\section*{Hot-phonon bottleneck in InN: what does the quasi-steady assumption cost?}

\subsection*{Question}

I am estimating how fast hot electrons cool in an InN-like crystal whose LO phonons cannot decay into two acoustic phonons (the Klemens channel is closed). My derivation sets the time derivative of each LO occupation to zero. Every mode then carries the power $\hbar\omega\,[b(T_e)-b(T_L)]/(\tau_{ep}+\tau_{ph})$, where $b$ is the Bose occupation, and I divide the summed power by the electronic heat capacity to get $dT_e/dt$. But $T_e$ is falling all the while, so the occupations cannot be constant. Where exactly does this assumption enter, what is the first correction, and is it small in my case?

\subsection*{Answer}

It enters when the phonon occupation is made a function of the instantaneous $T_e$. The first correction leaves your power formula in place and adds a phonon term $C_h$ to the heat capacity that the power has to cool:
\begin{equation}
\frac{dT_e}{dt}=-\frac{P}{C_e+C_h},\qquad
C_h=\sum_q \hbar\omega\, s_q\,\frac{d\bar N_q}{dT_e},\qquad
s_q=\frac{\tau_{ph}}{\tau_{ep}(q)+\tau_{ph}} .
\label{main}
\end{equation}
Here $P$ is the quasi-steady power and $\bar N_q$ the quasi-steady occupation. The correction is not small in your case: in the model below, at 1000 K and 10¹⁸ cm$^{-3}$, it divides the cooling rate by 3.85.

\subsubsection*{Premises}

Sums over $q$ are per unit volume. The electrons have density $n$, a Maxwell--Boltzmann distribution at $T_e$, one isotropic parabolic band, and heat capacity $C_e=\frac32 nk_B$. After the excitation has ended they exchange energy with LO phonons alone. The LO branch has one frequency $\omega$, the products of LO decay stay at the lattice temperature $T_L$, and $b(T)=1/(e^{\hbar\omega/k_BT}-1)$.

\subsubsection*{Where the assumption enters}

Each mode gains quanta from the electrons and loses them to the lattice:
\begin{equation}
\frac{dN_q}{dt}=\frac{b(T_e)-N_q}{\tau_{ep}(q)}-\frac{N_q-b(T_L)}{\tau_{ph}} .
\label{rate}
\end{equation}
The electrons pay for the first term:
\begin{equation}
C_e\frac{dT_e}{dt}=-\sum_q\hbar\omega\,\frac{b(T_e)-N_q}{\tau_{ep}(q)} .
\label{energy}
\end{equation}
Setting $dN_q/dt=0$ in \eqref{rate} gives
\begin{equation}
\bar N_q=b(T_L)+s_q\,[b(T_e)-b(T_L)],\qquad
P=\sum_q\frac{\hbar\omega\,[b(T_e)-b(T_L)]}{\tau_{ep}(q)+\tau_{ph}} .
\label{qs}
\end{equation}
Phonons held at $T_L$ would give $\tau_{ep}$ alone in the denominator, so the bottleneck cuts the loss in each mode by $1+\tau_{ph}/\tau_{ep}$. Since $\tau_{ep}\propto 1/n$, a fixed set of modes with $\tau_{ep}\ll\tau_{ph}$ carries a power independent of $n$, and the loss per carrier falls as $1/n$.

Equation \eqref{qs} is the steady state for a constant $T_e$. Inserting it into \eqref{energy} makes $T_e$ change, and $\bar N_q$ with it. The energy that the modes must release as $\bar N_q$ falls is missing from the balance.

\subsubsection*{The first correction}

Rearrange \eqref{rate} without dropping anything:
\begin{equation}
N_q=\bar N_q-\tau_q^*\,\frac{dN_q}{dt},\qquad
\frac1{\tau_q^*}=\frac1{\tau_{ep}(q)}+\frac1{\tau_{ph}} .
\end{equation}
To first order in the lag, $dN_q/dt$ on the right is replaced by $d\bar N_q/dt$. This describes the motion after the initial transient, which at fixed $T_e$ dies out as $e^{-t/\tau_q^*}$. Because $\tau_q^*/\tau_{ep}=s_q$, the loss of the electrons to one mode becomes
\begin{equation}
\hbar\omega\,\frac{b(T_e)-N_q}{\tau_{ep}}
=\hbar\omega\,\frac{b(T_e)-b(T_L)}{\tau_{ep}+\tau_{ph}}
+\hbar\omega\,s_q\,\frac{d\bar N_q}{dT_e}\frac{dT_e}{dt} .
\label{loss}
\end{equation}
Where $\bar N_q$ rises with $T_e$, the last term is negative during cooling: the mode is hotter than its quasi-steady value and the electrons lose less. Summing \eqref{loss} over $q$, inserting it into \eqref{energy} and collecting the terms in $dT_e/dt$ gives \eqref{main}.

The factor $s_q$ is a branching ratio. Of the energy a mode releases as $\bar N_q$ falls, the fraction $\tau_q^*/\tau_{ep}=s_q$ offsets emission by the electrons, and the fraction $\tau_q^*/\tau_{ph}=1-s_q$ goes to the lattice. The derivative in $C_h$ is
\begin{equation}
\frac{d\bar N_q}{dT_e}=s_q\,\frac{db}{dT_e}+[b(T_e)-b(T_L)]\,\frac{ds_q}{dT_e} .
\end{equation}
The second term comes from the temperature dependence of $\tau_{ep}$ and vanishes as $T_e\to T_L$. There $C_h=\sum_q s_q^2\,\hbar\omega\,db/dT$.

Keep the quotient in \eqref{main} as it stands. Expanding it to $1-C_h/C_e$ needs a second small quantity, $C_h/C_e$, and in the model below that ratio exceeds one.

\subsubsection*{A case that can be solved}

Let $M$ modes per volume share one $\tau_{ep}$, and let $T_e$ be close to $T_L$. Define $\beta=M\hbar\omega\,(db/dT)/C_e$, the ratio of the heat capacity of these modes to that of the electrons. With $u=b(T_e)-b(T_L)$ and $v=N-b(T_L)$, the linearised equations are
\begin{equation}
\dot u=-\beta\,\frac{u-v}{\tau_{ep}},\qquad
\dot v=\frac{u-v}{\tau_{ep}}-\frac{v}{\tau_{ph}} .
\end{equation}
Solutions proportional to $e^{-\lambda t}$ require
\begin{equation}
\lambda^2-\lambda\left(\frac{1+\beta}{\tau_{ep}}+\frac1{\tau_{ph}}\right)+\frac{\beta}{\tau_{ep}\tau_{ph}}=0 .
\label{quadratic}
\end{equation}
The quasi-steady rate is $\lambda_0=\beta/(\tau_{ep}+\tau_{ph})$, and \eqref{main} predicts $\lambda_1=\lambda_0/(1+\beta s^2)$. The smaller root of \eqref{quadratic} expands as $\lambda_0(1-\beta s^2+\dots)$ for small $\beta$, in agreement with $\lambda_1$.

For $\tau_{ep}/\tau_{ph}\to0$ at fixed $\beta$, the smaller root and $\lambda_1$ have the same limit. Writing $\beta=B/n$, with $B$ independent of density, that limit is
\begin{equation}
\lambda=\frac{1}{\tau_{ph}}\,\frac{\beta}{1+\beta}=\frac{1}{\tau_{ph}}\,\frac{B}{n+B} .
\end{equation}
So the $1/n$ law for the cooling rate needs more than saturation: it also needs $n\gg B$, that is, electrons that hold more heat than the hot modes. For $n\ll B$, with $\tau_{ep}\ll\tau_{ph}$ still satisfied, the rate tends to $1/\tau_{ph}$ and no longer depends on density.

\subsubsection*{The phonon lifetime with the Klemens channel closed}

All material parameters from here on are assumed, so the results belong to an InN-like model. The LO energy is taken as 75 meV and the highest acoustic energy as 30 meV. Two acoustic phonons cannot supply the LO energy, which closes the Klemens channel. The LO phonon decays instead into a TO phonon of assumed energy 60 meV and an acoustic phonon of 15.0 meV.

With occupations $b_1$ and $b_2$ of the two products at $T_L$, decay minus recombination is
\begin{equation}
\frac{1}{\tau_0}\left[N(1+b_1)(1+b_2)-(1+N)b_1b_2\right]
=\frac{1+b_1+b_2}{\tau_0}\,[N-b(T_L)] .
\end{equation}
The equality uses $b_1b_2/(1+b_1+b_2)=b(T_L)$, which holds because the two energies add up to $\hbar\omega$. The relaxation is therefore linear in $N$, as \eqref{rate} requires, with
\begin{equation}
\frac1{\tau_{ph}}=\frac{1+b_1+b_2}{\tau_0} .
\end{equation}
The Klemens form $1+2b(\omega/2)$, with $b(\omega/2)$ the occupation at half the LO frequency, is the special case of equal products. For an assumed zero-temperature lifetime $\tau_0$ of 5 ps and $T_L$ = 300 K, $\tau_{ph}$ is 2.10 ps.

\subsubsection*{The electron-phonon time}

Take unscreened Fr\"ohlich coupling in SI units, with crystal volume $V$:
\begin{equation}
|M_q|^2=\frac{e^2\hbar\omega}{2V\varepsilon_0q^2}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\end{equation}
Let $\epsilon_q=\hbar^2q^2/2m$. An electron that absorbs a phonon of wavevector $q$ changes its energy by $\epsilon_q+\hbar^2k_\parallel q/m$, with $k_\parallel$ the component of its wavevector along $q$. In a Maxwell--Boltzmann gas this change is Gaussian with mean $\epsilon_q$ and variance $2\epsilon_qk_BT_e$. The golden rule needs its probability density at $\hbar\omega$. Emission is weaker than absorption by $e^{-x}$ per quantum, where $x=\hbar\omega/k_BT_e$, so
\begin{equation}
\frac1{\tau_{ep}}=\frac{2\pi}{\hbar}\,V|M_q|^2\,n\,(1-e^{-x})\,
\frac{\exp\left[-(\hbar\omega-\epsilon_q)^2/(4\epsilon_qk_BT_e)\right]}{\sqrt{4\pi\epsilon_qk_BT_e}} .
\end{equation}
With $y=\epsilon_q/\hbar\omega$ and $q_0=\sqrt{2m\hbar\omega}/\hbar$ this becomes
\begin{equation}
\frac1{\tau_{ep}}=\frac{\sqrt\pi\,e^2n}{2\varepsilon_0\hbar q_0^2}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)
\sqrt x\,(1-e^{-x})\,y^{-3/2}\,e^{-x(1-y)^2/4y} .
\label{tauep}
\end{equation}
The rate is proportional to $n$, as stated above. Sums over modes turn into integrals through
\begin{equation}
\sum_q\;\to\;\int\frac{q^2\,dq}{2\pi^2}=\frac{q_0^3}{4\pi^2}\int\sqrt y\,dy .
\end{equation}

\subsubsection*{How large the correction is}

The assumed band mass is 0.07 electron masses, and the assumed dielectric constants are $\varepsilon_\infty$ = 7 and $\varepsilon_s$ = 13. The model includes modes from $y$ = 0.01 to $y$ = 50, also assumed. At 1000 K and 10¹⁸ cm$^{-3}$, equation \eqref{tauep} gives $\tau_{ep}$ = 0.158 ps at $y=1$, shorter than $\tau_{ph}$. The cooling rates $-dT_e/dt$ at this electron temperature are:

\begin{center}
\begin{tabular}{lccc}
$n$ (cm$^{-3}$) & quasi-steady (K/ps) & $C_h/C_e$ & corrected (K/ps)\\
\hline
3 × 10¹⁷ & 3260 & 3.73 & 688\\
10¹⁸ & 1880 & 2.85 & 489
\end{tabular}
\end{center}

In both rows the hot modes add more heat capacity than the electrons have. Going from the first row to the second, the quasi-steady rate falls by a factor of 1.73 and the corrected rate by 1.41. Both factors fall short of the density ratio: the power $P$ grows with $n$ because $\tau_{ep}$ shortens, and in the corrected rate $C_e+C_h$ also grows by less than the density ratio.

The corrected cooling rate lies below the quasi-steady one at every density shown, and both fall as the density rises. The curves give $-dT_e/dt$ against $n$ at $T_e$ = 1000 K and $T_L$ = 300 K, with the other parameters of the model unchanged. On the logarithmic scale their vertical separation measures the factor $1+C_h/C_e$.

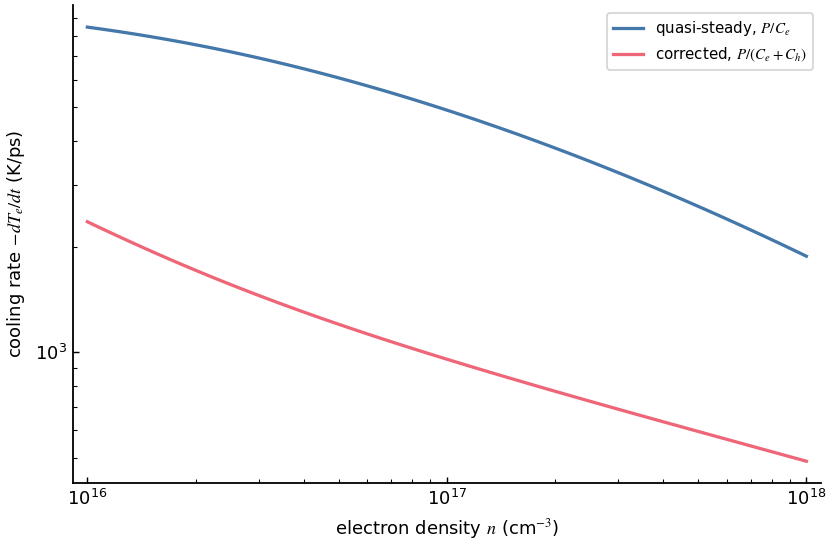

The closed channel enlarges the correction. Suppose a Klemens channel with the same assumed zero-temperature lifetime were opened beside the existing one. Its rate $[1+2b(\omega/2)]/\tau_0$ would add to $1/\tau_{ph}$ and shorten the lifetime to 1.25 ps. At 10¹⁸ cm$^{-3}$ the ratio $C_h/C_e$ would then be 1.94 instead of 2.85.

\subsubsection*{What the first correction leaves out}

Near the end of cooling the equations are linear, and the whole lag can be kept. Let $\kappa_q=\hbar\omega\,(db/dT)/C_e$ at $T_L$ and $\ell=\lambda\tau_{ph}$. For a decay $e^{-\lambda t}$, equation \eqref{rate} gives $N_q-b(T_L)=s_qu/(1-\lambda\tau_q^*)$, and \eqref{energy} becomes
\begin{equation}
\ell=\sum_q\kappa_q\,\frac{s_q(1-\ell)}{1-\ell(1-s_q)} .
\label{secular}
\end{equation}
As $\ell$ goes from 0 to 1, the right side falls steadily from $\sum_q\kappa_qs_q$, the quasi-steady value of $\ell$, to zero. There is therefore one root in this interval, and the slow cooling rate lies below $1/\tau_{ph}$.

For 10¹⁷ cm$^{-3}$ and $T_e\to T_L$, the model gives:
\begin{itemize}
\item quasi-steady: $\lambda\tau_{ph}$ = 10.5;
\item with the first correction: $\lambda\tau_{ph}$ = 1.62;
\item with the whole lag: $\lambda\tau_{ph}$ between 9/10 and 1, because at $\ell=9/10$ the right side of \eqref{secular} is 2.60, still above the left side.
\end{itemize}
The first correction thus has the right sign and removes 93 percent of the excess over the ceiling $1/\tau_{ph}$, but it remains above that ceiling. The higher orders slow the cooling further.

For your estimate, then, keep the quasi-steady power but divide it by $C_e+C_h$. In the final exponential tail, solve \eqref{secular} instead. Compared with \eqref{main}, dividing by $C_e$ alone overstates the cooling rate by the factor $1+C_h/C_e$, which exceeds 2 at both densities in the table.